# A compression axis for a stroke that tolerates incomplete transformation

**Purpose.** A single-crystal Fe-Mn-Si element must shorten by a repeatable amount, within half a percentage point, although its hcp fraction $f$ varies between 0.8 and 1. Which loading axis suits it, [001] or [110]?

**Derivation.** Let one martensite variant grow as slabs in the fcc parent, with plane normal $\mathbf n$, shear direction $\mathbf s$ and shear $\gamma=1/(2\sqrt2)$. Layer spacing is held fixed, elastic strain and slip are omitted, and the element may rotate freely. A unit vector $\mathbf l$ along the loading axis becomes, on average,

$$\mathbf l'=\mathbf l+f\gamma y\,\mathbf s,\qquad x=\mathbf l\cdot\mathbf s,\quad y=\mathbf l\cdot\mathbf n.$$

Only the component along $\mathbf s$ changes, so

$$|\mathbf l'|^2=(x+f\gamma y)^2+1-x^2.$$

The length is least when the bracket vanishes, with $\mathbf l'$ perpendicular to $\mathbf s$:

$$f^*=-\frac{x}{\gamma y}.$$

For the variants favoured in compression:

- **[001]:** $x=-2/\sqrt6$, $y=1/\sqrt3$, so $f^*=4$, which is out of reach.
- **[110]:** $x=-1/\sqrt{12}$, $y=2/\sqrt6$, so $f^*=1$.

Shortening along [110] should therefore level off exactly as transformation finishes.

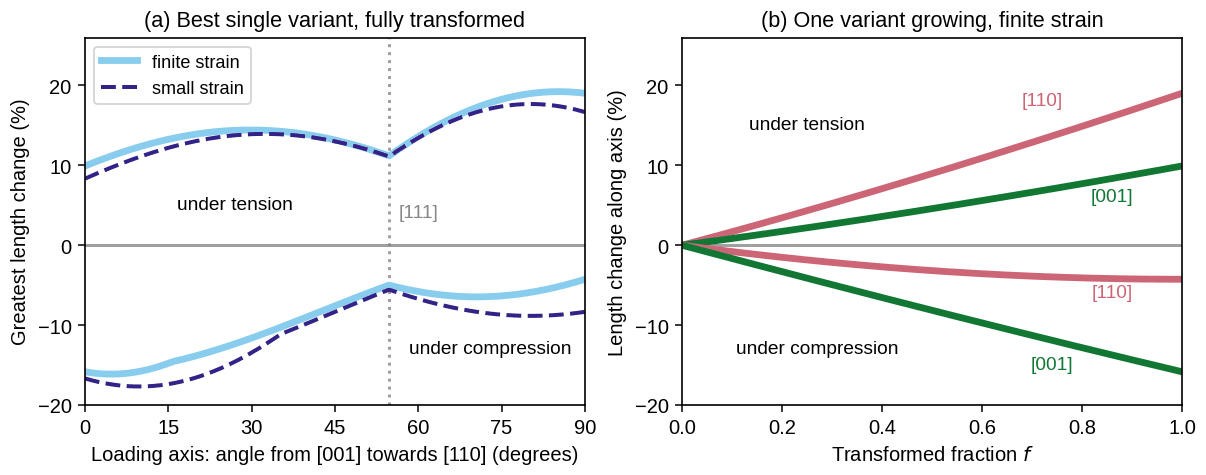

**Test.** In panel (b), follow the two lower curves to the right edge. The salmon one arrives horizontal; the green one is still falling. Between $f=0.8$ and 1, green drops by about 3 points, six times the tolerance. Measure the salmon drop over the same interval: it fits.

Panel (a) offers a second check. A parabola that reaches its minimum at $f=1$ has covered half the distance predicted by its initial tangent. For these modest strains, the finite shortening at 90° should thus be about half the small-strain one. Compare the lower solid and dashed curves at that edge.

**Choice.** Take [110] for repeatability and [001] for stroke. The right-hand ends of the lower curves in (b) show how much stroke the plateau costs. For another tolerance, draw a band of that height upwards from the salmon endpoint; the curve enters it at the lowest acceptable $f$.

Two conditions come with [110]:

- **The load stops helping.** Where length no longer changes with $f$, a constant compressive force does no further work. The last part of the transformation needs a chemical driving force, for instance from cooling.
- **One variant must dominate.** On (111), $[1\bar21]$ and $[\bar211]$ are equally favoured. In equal amounts their mean shear vector has half the length, the term in $f^2$ falls to a quarter, and $f^*$ moves to 4. The plateau is lost, so the variant has to be selected by something other than the axial load, such as prior training.

A layer contraction of roughly 1 % would add only about 0.1 point of drift between $f=0.8$ and 1, leaving the choice unchanged.